# A hole in an Ising antiferromagnet: Bessel-function solution of the self-consistent Born approximation

## Statement

A single hole with hopping amplitude $t>0$ moves in a Néel-ordered Ising antiferromagnet with spin $S$, exchange constant $J_z>0$ and coordination number $z$. The system is described by the linear magnon model and the self-consistent Born approximation (SCBA) of premises P1–P4 below. With $\hbar=1$ and $\omega$ the energy of the hole, define

$$\omega_0=zSJ_z,\qquad \tau=\sqrt z\,t,\qquad x=\frac{2\tau}{\omega_0},\qquad \nu=-\frac{\omega}{\omega_0}. \tag{1}$$

**Recursion.** The Green function of the hole is independent of momentum and obeys

$$G(\omega)=\frac{1}{\omega-\tau^2\,G(\omega-\omega_0)}. \tag{2}$$

**Closed solution.** The unique solution of (2) that satisfies P4 is

$$G(\omega)=-\frac1\tau\,\frac{J_\nu(x)}{J_{\nu-1}(x)}, \tag{3}$$

where $J_\nu$ is the Bessel function of the first kind. The energy enters through the order, and the argument is fixed by $t/J_z$.

**Poles.** The spectrum consists of real, simple poles $-2\tau<E_0<E_1<\dots$, given by the zeros of the denominator as a function of its order:

$$G(\omega)=\sum_{m=0}^\infty\frac{Z_m}{\omega-E_m},\qquad E_m=-\omega_0\nu_m,\qquad J_{\nu_m-1}(x)=0. \tag{4}$$

**Weights.** The residues add up to one, lie in the interval $0<Z_m<\omega_0/\tau$, and are given by

$$Z_m=\frac{J_{\nu_m}(x)^2}{\sum_{n=0}^\infty J_{\nu_m+n}(x)^2}=-\frac{\omega_0}{2\tau}\left(\frac{\partial E_m}{\partial\tau}\right)_{\omega_0}. \tag{5}$$

**Small exchange.** Let $\epsilon=(\omega_0/\tau)^{1/3}$, and let $0<\alpha_0<\alpha_1<\dots$ be defined by the zeros of the Airy function, $\mathrm{Ai}(-\alpha_m)=0$. For $\epsilon\to0$ at fixed $m$,

$$E_m=-2\tau+\alpha_m\,\tau^{1/3}\omega_0^{2/3}-\omega_0-\frac{\alpha_m^2}{60}\,\frac{\omega_0^{4/3}}{\tau^{1/3}}+O(\tau\epsilon^6), \tag{6}$$

$$Z_m=\frac{\omega_0}{\tau}\left[1-\frac{\alpha_m}{6}\,\epsilon^2-\frac{\alpha_m^2}{360}\,\epsilon^4+O(\epsilon^6)\right]. \tag{7}$$

To leading order the lowest pole, the quasiparticle, therefore has

$$E_0+2\tau\simeq\alpha_0\,z^{5/6}S^{2/3}\;t\left(\frac{J_z}{t}\right)^{2/3},\qquad Z_0\simeq\sqrt z\,S\,\frac{J_z}{t}. \tag{8}$$

**Large exchange.** For $r=\tau^2/\omega_0^2\to0$,

$$E_0=-\omega_0\left[r-\tfrac12r^2+O(r^3)\right],\qquad Z_0=1-r+O(r^2). \tag{9}$$

Equations (2)–(5) hold under P1–P4 for all positive $t$ and $J_z$. Equations (6)–(9) require in addition the limits named with them.

## Premises

**P1. Lattice and background.** The lattice is a bipartite Bravais lattice of $N$ sites with periodic boundary conditions. Each site has $z$ distinct nearest neighbours, reached by vectors $\boldsymbol\delta$ that come in pairs $\pm\boldsymbol\delta$. The spins interact through $J_z\sum_{\langle ij\rangle}S_i^zS_j^z$, with each bond counted once. The temperature is zero, and the background is one of the two Néel states.

**P2. Linear magnons.** Deviations from the Néel state are bosons $a_i$, called magnons, with no restriction on their occupation numbers. The exchange energy is kept to first order in these numbers. The hole is a spinless fermion $h_i$, and its effect on the exchange energy is taken to be a constant. The zero of energy is that of a static hole in the undisturbed Néel state.

**P3. Hopping.** There is one hole. It moves between nearest neighbours with amplitude $-t$, and each hop either creates a magnon on the site that the hole leaves or absorbs one on the site that it enters. For $S=1/2$ this expresses the fact that the displaced spin changes sublattice, so that an aligned spin becomes a deviation and a deviation becomes an aligned spin. For other $S$ the rule defines $t$.

**P4. Self-consistent Born approximation.** The self-energy is the sum of all diagrams in which magnon lines do not cross. The solution sought is a retarded Green function, analytic for $\operatorname{Im}\omega>0$. Its spectral function is non-negative, has unit weight and vanishes below some finite energy.

## Derivation

### 1. The hole–magnon Hamiltonian

Write $n_i=a_i^\dagger a_i$. Then $S_i^z=S-n_i$ on the up sublattice and $S_j^z=-S+n_j$ on the down sublattice. Each bond joins the two sublattices and contributes

$$J_zS_i^zS_j^z=J_z\left[-S^2+S(n_i+n_j)-n_in_j\right].$$

By P2 the constant is absorbed in the zero of energy and the product $n_in_j$ is dropped. Each site belongs to $z$ bonds, so a magnon costs $zSJ_z=\omega_0$. No term of the exchange energy moves a magnon, and this energy is the same at all momenta. Adding the hopping of P3 gives

$$H=\omega_0\sum_ia_i^\dagger a_i-t\sum_{i,\boldsymbol\delta}\left(h_{i+\boldsymbol\delta}^\dagger h_i\,a_i^\dagger+\text{h.c.}\right). \tag{10}$$

Insert $h_i=N^{-1/2}\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r_i}h_{\mathbf k}$ and the same expansion for $a_i$, with momenta in the full Brillouin zone of the lattice. The sum over $i$ conserves momentum. The sum over $\boldsymbol\delta$ acts on the phase of the outgoing hole and produces the function

$$\gamma_{\mathbf p}=\frac1z\sum_{\boldsymbol\delta}e^{i\mathbf p\cdot\boldsymbol\delta},$$

which is real and even because the vectors $\boldsymbol\delta$ come in opposite pairs. The Hamiltonian becomes

$$H=\omega_0\sum_{\mathbf q}a_{\mathbf q}^\dagger a_{\mathbf q}-\frac{zt}{\sqrt N}\sum_{\mathbf k,\mathbf q}\gamma_{\mathbf k-\mathbf q}\left(h_{\mathbf k-\mathbf q}^\dagger h_{\mathbf k}\,a_{\mathbf q}^\dagger+\text{h.c.}\right). \tag{11}$$

### 2. Reduction to a scalar recursion

The Green function is

$$G(\mathbf k,\omega)=\langle\mathrm{vac}|\,h_{\mathbf k}\,(\omega-H)^{-1}h_{\mathbf k}^\dagger\,|\mathrm{vac}\rangle,$$

where $|\mathrm{vac}\rangle$ contains neither holes nor magnons. Equation (11) has no hopping term without a magnon, so the bare propagator is $1/\omega$. Dyson's equation reads $G(\mathbf k,\omega)=1/[\omega-\Sigma(\mathbf k,\omega)]$.

Consider an irreducible diagram without crossings and follow the first magnon emitted. Every magnon emitted during its lifetime is absorbed before it, since otherwise two lines would cross. When the first magnon is absorbed, no magnon is left. The diagram must end there, because it could otherwise be cut at a single hole line.

Between the two outer vertices stands an arbitrary non-crossing diagram, and the sum of these is the SCBA Green function itself. The outer magnon carries momentum $\mathbf q$ and energy $\omega_0$, so the inner Green function is taken at $\mathbf k-\mathbf q$ and $\omega-\omega_0$. Each outer vertex contributes $-zt\gamma_{\mathbf k-\mathbf q}/\sqrt N$. Hence

$$\Sigma(\mathbf k,\omega)=\frac{z^2t^2}{N}\sum_{\mathbf q}\gamma_{\mathbf k-\mathbf q}^2\,G(\mathbf k-\mathbf q,\omega-\omega_0). \tag{12}$$

The summand depends on $\mathbf k$ and $\mathbf q$ through $\mathbf p=\mathbf k-\mathbf q$, and $\mathbf p$ runs over the whole zone when $\mathbf q$ does. The self-energy is therefore independent of $\mathbf k$, and by Dyson's equation so is $G$. The Green function can then be taken out of the sum. Orthogonality of plane waves gives

$$\frac1N\sum_{\mathbf p}\gamma_{\mathbf p}^2=\frac1{z^2}\sum_{\boldsymbol\delta,\boldsymbol\delta'}\frac1N\sum_{\mathbf p}e^{i\mathbf p\cdot(\boldsymbol\delta+\boldsymbol\delta')}=\frac1z,$$

since the $z$ terms with $\boldsymbol\delta'=-\boldsymbol\delta$ each contribute one and the others vanish. Thus $\Sigma(\omega)=zt^2G(\omega-\omega_0)=\tau^2G(\omega-\omega_0)$, which proves (2).

### 3. Boundary condition and uniqueness

By P4, $|G(\omega)|$ is at most the inverse distance from $\omega$ to the support of the spectral function. This support is bounded below, so

$$G(\omega-n\omega_0)\to0\qquad(n\to\infty). \tag{13}$$

Let $G_1$ and $G_2$ be two meromorphic solutions of (2) in the upper half-plane that obey (13), and let $\Delta=G_1-G_2$. Using $\Delta=G_1G_2\,(1/G_2-1/G_1)$ together with (2) gives

$$\Delta(\omega)=\tau^2G_1(\omega)\,G_2(\omega)\,\Delta(\omega-\omega_0).$$

After $n$ iterations,

$$\Delta(\omega)=\Delta(\omega-n\omega_0)\prod_{l=0}^{n-1}\tau^2G_1(\omega-l\omega_0)\,G_2(\omega-l\omega_0). \tag{14}$$

Choose $\omega$ so that none of the points $\omega-l\omega_0$ is a pole, which excludes at most a countable set. By (13) the factors of the product tend to zero with growing $l$, and $\Delta(\omega-n\omega_0)$ tends to zero as well. Hence $\Delta(\omega)=0$, and by continuity the two solutions coincide. Any meromorphic function that satisfies (2) and (13) is therefore the required Green function.

### 4. Solution by Bessel functions

The shift $\omega\to\omega-\omega_0$ is the shift $\nu\to\nu+1$. Substitute

$$G(\omega)=-\frac1\tau\frac{C_\nu}{C_{\nu-1}}$$

into (2), written as $1/G(\omega)=\omega-\tau^2G(\omega-\omega_0)$. This gives

$$-\tau\frac{C_{\nu-1}}{C_\nu}=-\nu\omega_0+\tau\frac{C_{\nu+1}}{C_\nu}.$$

Multiplying by $C_\nu/\tau$ and using $\omega_0/\tau=2/x$ turns the nonlinear recursion into a linear one:

$$C_{\nu-1}+C_{\nu+1}=\frac{2\nu}{x}\,C_\nu. \tag{15}$$

This is the recurrence relation of the Bessel functions, so $C_\nu=J_\nu(x)$ solves (2). It remains to verify (13). For $x>0$ the function $J_\nu(x)$ is entire in $\nu$ and has the series

$$J_\nu(x)=\frac{(x/2)^\nu}{\Gamma(\nu+1)}\,F(\nu),\qquad F(\nu)=1+\sum_{l=1}^\infty\frac{(-x^2/4)^l}{l!\,(\nu+1)\cdots(\nu+l)}. \tag{16}$$

For $\operatorname{Re}\nu>-1$ each of the factors $\nu+1,\dots,\nu+l$ has modulus at least $\operatorname{Re}\nu+1$. Therefore

$$|F(\nu)-1|\le\exp\!\left[\frac{x^2}{4(\operatorname{Re}\nu+1)}\right]-1,$$

and $F(\nu)\to1$ as $\operatorname{Re}\nu\to\infty$. From (16) and $x/(2\tau\nu)=-1/\omega$,

$$-\frac1\tau\frac{J_\nu(x)}{J_{\nu-1}(x)}=-\frac{x}{2\tau\nu}\,\frac{F(\nu)}{F(\nu-1)}=\frac1\omega\,\frac{F(\nu)}{F(\nu-1)}. \tag{17}$$

The right-hand side behaves as $1/\omega$ for $\operatorname{Re}\omega\to-\infty$. Condition (13) holds, and the uniqueness shown in step 3 gives (3).

### 5. The equivalent chain and its spectrum

Introduce orthonormal states $|n\rangle$ with $n=0,1,2,\dots$, and the operator

$$H_c=\omega_0\sum_{n\ge0}n\,|n\rangle\langle n|-\tau\sum_{n\ge0}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big). \tag{18}$$

It describes a particle on a half-infinite chain in a linear potential. The first term is self-adjoint, with eigenvalues that tend to infinity. The second is symmetric and bounded, with norm $2\tau$. Consequently $H_c$ is self-adjoint, is bounded below by $-2\tau$, and has a discrete spectrum with a complete set of eigenvectors.

Let $R(\omega)=\langle0|(\omega-H_c)^{-1}|0\rangle$. Removing site $0$ leaves a copy of the same chain with all energies raised by $\omega_0$, coupled to site $0$ by the matrix element $-\tau$. Block inversion then gives

$$R(\omega)=\frac1{\omega-\tau^2R(\omega-\omega_0)}.$$

The lower bound on $H_c$ ensures that $R$ also obeys (13). By step 3, $R=G$. Each step along the chain corresponds to one more level of nesting in (12), so $n$ counts the magnons present.

An eigenvector of energy $E$, with components $\psi_n$, satisfies

$$(n\omega_0-E)\,\psi_n=\tau\,(\psi_{n-1}+\psi_{n+1}),\qquad\psi_{-1}=0. \tag{19}$$

These equations determine all components from $\psi_0$. Each level is therefore non-degenerate, its eigenvector can be chosen real, and $\psi_0\ne0$. The spectral decomposition of $R$ is the pole sum in (4), with $Z_m=\psi_0^2>0$ for the normalised eigenvector of level $m$. Completeness gives $\sum_mZ_m=1$. The spectral function is

$$-\frac1\pi\operatorname{Im}G(\omega+i0)=\sum_mZ_m\,\delta(\omega-E_m),$$

which has all the properties required by P4.

The numerator and denominator of (3) have no common zero. If both vanished, (15) would make $J_{\nu+n}(x)$ vanish for every $n\ge0$, contrary to $F\to1$ in (16). The poles of $G$ thus coincide with the zeros of $J_{\nu-1}(x)$ in $\nu$. Since the poles are real and simple, so are these zeros. This proves (4).

### 6. The weights

With $E=-\omega_0\nu_m$, equation (19) is the recurrence (15) at order $\nu_m+n$. It is solved by

$$\psi_n\propto J_{\nu_m+n}(x).$$

The condition $\psi_{-1}=0$ is the pole condition in (4), and the gamma function in (16) makes the sequence square-summable. Normalising it and using $Z_m=\psi_0^2$ gives the first form in (5).

For the second form, expand the denominator of (3) about its simple zero and use $\nu-\nu_m=-(\omega-E_m)/\omega_0$. The residue is

$$Z_m=\frac{\omega_0}{\tau}\left.\frac{J_\nu(x)}{\partial_\nu J_{\nu-1}(x)}\right|_{\nu=\nu_m}.$$

The Bessel identity

$$\partial_xJ_{\nu-1}(x)=\frac{\nu-1}{x}\,J_{\nu-1}(x)-J_\nu(x)$$

reduces at a pole to $\partial_xJ_{\nu-1}=-J_\nu$. Differentiating the condition $J_{\nu_m(x)-1}(x)=0$ with respect to $x$ then gives $d\nu_m/dx=J_\nu/\partial_\nu J_{\nu-1}$, so that

$$Z_m=\frac{\omega_0}{\tau}\,\frac{d\nu_m}{dx}. \tag{20}$$

At fixed $\omega_0$ one has $dx/d\tau=2/\omega_0$ and hence $\partial E_m/\partial\tau=-2\,d\nu_m/dx$. Inserting this in (20) completes the proof of (5).

The Hellmann–Feynman theorem, applied to a normalised eigenvector of (18), gives $\partial E_m/\partial\tau=-2\sum_n\psi_n\psi_{n+1}$. With the Cauchy–Schwarz inequality and $\sum_{n\ge1}\psi_n^2=1-Z_m$,

$$Z_m=\frac{\omega_0}{\tau}\sum_{n\ge0}\psi_n\psi_{n+1}\le\frac{\omega_0}{\tau}\sqrt{1-Z_m}<\frac{\omega_0}{\tau}. \tag{21}$$

The same inequality shows that the hopping energy $-2\tau\sum_n\psi_n\psi_{n+1}$ exceeds $-2\tau$. The potential energy is non-negative, so $E_0>-2\tau$.

### 7. Small exchange: the Airy limit

Introduce a scaled coordinate $y$ and a scaled energy $\lambda$ by

$$y=\epsilon\,(n+1),\qquad\psi_n=f(y),\qquad E=-2\tau-\omega_0+\tau\epsilon^2\lambda.$$

The shift by one site places the boundary condition $\psi_{-1}=0$ at $y=0$. Since $\omega_0=\tau\epsilon^3$, the coefficient in (19) becomes $n\omega_0-E=\tau[2+\epsilon^2(y-\lambda)]$. Equation (19) and Taylor's theorem give

$$(y-\lambda)f=\frac{f(y+\epsilon)-2f(y)+f(y-\epsilon)}{\epsilon^2}=f''+\frac{\epsilon^2}{12}f^{(4)}+O(\epsilon^4), \tag{22}$$

with $f(0)=0$ and $f\to0$ for $y\to\infty$. The expansion proceeds in even powers of $\epsilon$, so put $f=f_0+\epsilon^2f_1+\dots$ and $\lambda=\lambda_0+\epsilon^2\lambda_1+\dots$.

**Lowest order.** The equation $f_0''=(y-\lambda_0)f_0$ is Airy's equation, with the decaying solution $f_0=\mathrm{Ai}(y-\lambda_0)$. The boundary condition requires $\lambda_0=\alpha_m$. This function has $m$ zeros at $y>0$. By Sturm's oscillation theorem for tridiagonal operators with negative off-diagonal elements, it belongs to the level $E_m$.

**Next order.** The terms of order $\epsilon^2$ in (22) give

$$-f_1''+(y-\alpha_m)f_1=\lambda_1f_0+\tfrac1{12}f_0^{(4)}.$$

Multiply by $f_0$ and integrate over $y>0$. The left-hand side vanishes after two integrations by parts, because $f_0(0)=f_1(0)=0$ and $f_0$ solves Airy's equation. On the right, two integrations by parts turn $\int f_0f_0^{(4)}dy$ into $\int(f_0'')^2dy$, because $f_0$ and $f_0''$ both vanish at $y=0$. With $u=y-\alpha_m$ and $A=\mathrm{Ai}(u)$,

$$\lambda_1=-\frac1{12}\,\frac{\int_{-\alpha_m}^\infty u^2A^2\,du}{\int_{-\alpha_m}^\infty A^2\,du}.$$

The equation $A''=uA$ implies

$$\frac{d}{du}\left(uA^2-A'^2\right)=A^2,\qquad\frac{d}{du}\left(u^3A^2-u^2A'^2+2uAA'-A^2\right)=5u^2A^2.$$

Since $A$ vanishes at the lower limit, and $A$ and $A'$ decay faster than any power at infinity,

$$\int_{-\alpha_m}^\infty A^2\,du=\mathrm{Ai}'(-\alpha_m)^2,\qquad\int_{-\alpha_m}^\infty u^2A^2\,du=\frac{\alpha_m^2}{5}\,\mathrm{Ai}'(-\alpha_m)^2. \tag{23}$$

Thus $\lambda_1=-\alpha_m^2/60$. The function $f_0+\epsilon^2f_1$ satisfies (22) up to a remainder of order $\epsilon^4$, and hence satisfies (19) up to a remainder of relative norm $O(\tau\epsilon^6)$. A self-adjoint operator has an eigenvalue within that distance of the trial energy. Restoring $E$ from $\lambda=\alpha_m-\alpha_m^2\epsilon^2/60$ gives (6).

**Weights.** By the Hellmann–Feynman theorem $\partial E_m/\partial\tau$ is an expectation value in the eigenvector, and it inherits from the eigenvector an expansion in powers of $\epsilon$. The integral of that expansion must reproduce (6), so (6) may be differentiated term by term:

$$\frac{\partial E_m}{\partial\tau}=-2+\frac{\alpha_m}{3}\,\epsilon^2+\frac{\alpha_m^2}{180}\,\epsilon^4+O(\epsilon^6).$$

Substitution in (5) gives (7).

The leading term also follows from the normalisation. The first component is $f(\epsilon)\simeq\epsilon\,\mathrm{Ai}'(-\alpha_m)$. By (23) the squared norm is $\sum_nf^2\simeq\epsilon^{-1}\mathrm{Ai}'(-\alpha_m)^2$. The weight is therefore $Z_m\simeq\epsilon^2\cdot\epsilon=\omega_0/\tau$. One factor $\epsilon$ comes from the spread of the state over a number of sites of order $1/\epsilon$, and the factor $\epsilon^2$ from the node next to site $0$.

Finally, the definitions (1) give

$$\tau^{1/3}\omega_0^{2/3}=z^{5/6}S^{2/3}\,t\left(\frac{J_z}{t}\right)^{2/3},\qquad\frac{\omega_0}{\tau}=\sqrt z\,S\,\frac{J_z}{t},$$

which proves (8). The quasiparticle weight is positive for every $J_z>0$ and vanishes linearly as $J_z/t\to0$. In the same limit the spacing of the low levels, $(\alpha_{m+1}-\alpha_m)\tau\epsilon^2$, vanishes as $J_z^{2/3}$ at fixed $t$.

### 8. Large exchange

At $\tau=0$ the levels of (18) are $m\omega_0$, and the hopping term shifts each by at most $2\tau$. For small $r=\tau^2/\omega_0^2=x^2/4$ the lowest level is therefore the root near $\nu=0$. By (16), $J_{\nu-1}(x)$ equals $\nu F(\nu-1)$ times the factor $(x/2)^{\nu-1}/\Gamma(\nu+1)$, which does not vanish there. The pole condition becomes

$$\nu F(\nu-1)=\nu-r+\frac{r^2}{2(\nu+1)}+O(r^3)=0.$$

The left-hand side is analytic in $\nu$ and $r$ near the origin, where its derivative with respect to $\nu$ is one. By the implicit function theorem the root is analytic in $r$, and iteration gives $\nu_0=r-\tfrac12r^2+O(r^3)$. Since $\omega_0/\tau=2/x$ and $dr/dx=x/2$, equation (20) reads $Z_0=d\nu_0/dr$. This proves (9).

## Numerical illustration: simple cubic lattice with spin one half

For $z=6$ and $S=1/2$ the magnon energy is $\omega_0=3J_z$ and the effective hopping is $\tau=\sqrt6\,t$. With $\alpha_0=$ 2.338, the leading laws (8) become

- $E_0+2\tau\simeq$ 6.556 $t\,(J_z/t)^{2/3}$,
- $Z_0\simeq$ 1.225 $J_z/t$.

Take the assumed model parameter $J_z/t=$ 0.1. Then $\omega_0/t=$ 0.300, $\tau/t=$ 2.449, $x=$ 16.33 and $\epsilon=$ 0.497. The lower bound on the spectrum is $-2\tau/t=$ -4.899.

The table lists the four largest roots $\nu_m$ of $J_{\nu-1}(x)=0$. The energies follow from (4) and the weights from the first form of (5). The expansions (6) and (7) are evaluated without their remainders.

| $m$ | $\alpha_m$ | $\nu_m$ | $E_m/t$ from (4) | $E_m/t$ from (6) | $Z_m$ from (5) | $Z_m$ from (7) |
|---|---|---|---|---|---|---|
| 0 | 2.338 | 12.667 | -3.8001 | -3.8001 | 0.1106 | 0.1106 |
| 1 | 4.088 | 9.242 | -2.7726 | -2.7710 | 0.1015 | 0.1015 |
| 2 | 5.521 | 6.481 | -1.9443 | -1.9397 | 0.0939 | 0.0941 |
| 3 | 6.787 | 4.076 | -1.2227 | -1.2135 | 0.0871 | 0.0874 |

The quasiparticle of the model lies 1.099 $t$ above the bound $-2\tau$, whereas the leading law (8) gives 1.412 $t$. The term $-\omega_0$ in (6) accounts for 0.300 $t$ of the difference of 0.314 $t$. The gap to the next pole is $E_1-E_0=$ 1.028 $t$, or 3.43 magnon energies.

The quasiparticle weight is $Z_0=$ 0.1106. It lies below the value $\omega_0/\tau=$ 0.1225, which is both the leading law (8) and the upper bound (21). The four poles together carry a weight of 0.393, and by the sum rule the remaining 0.607 belongs to the poles with $m\ge4$.

The plot below shows the quasiparticle weight $Z_0$ from (5) as a function of $J_z/t$ for $z=$ 6 and $S=1/2$, together with the leading law (8) and the expansion (7). The weight approaches the line $\omega_0/\tau$ from below at small exchange, and bends away from it towards the limit $Z_0=1$ of (9) as the exchange grows. The expansion (7) follows this bend closely up to $J_z\approx t$ and falls below the full result beyond.

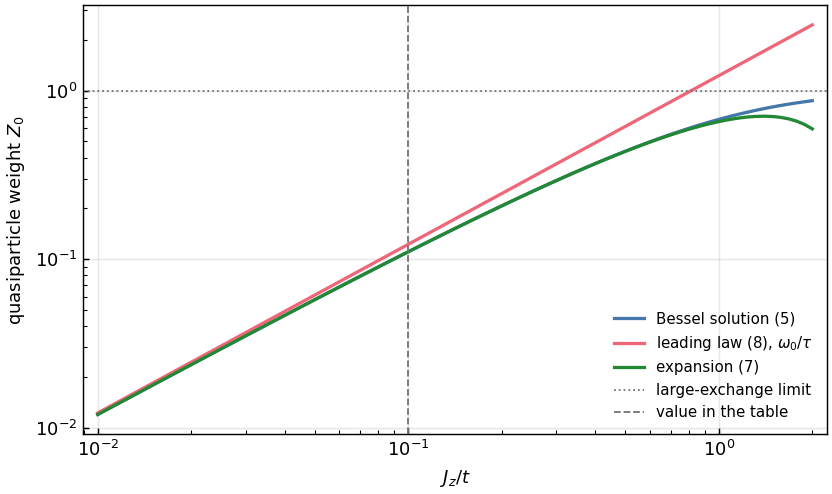

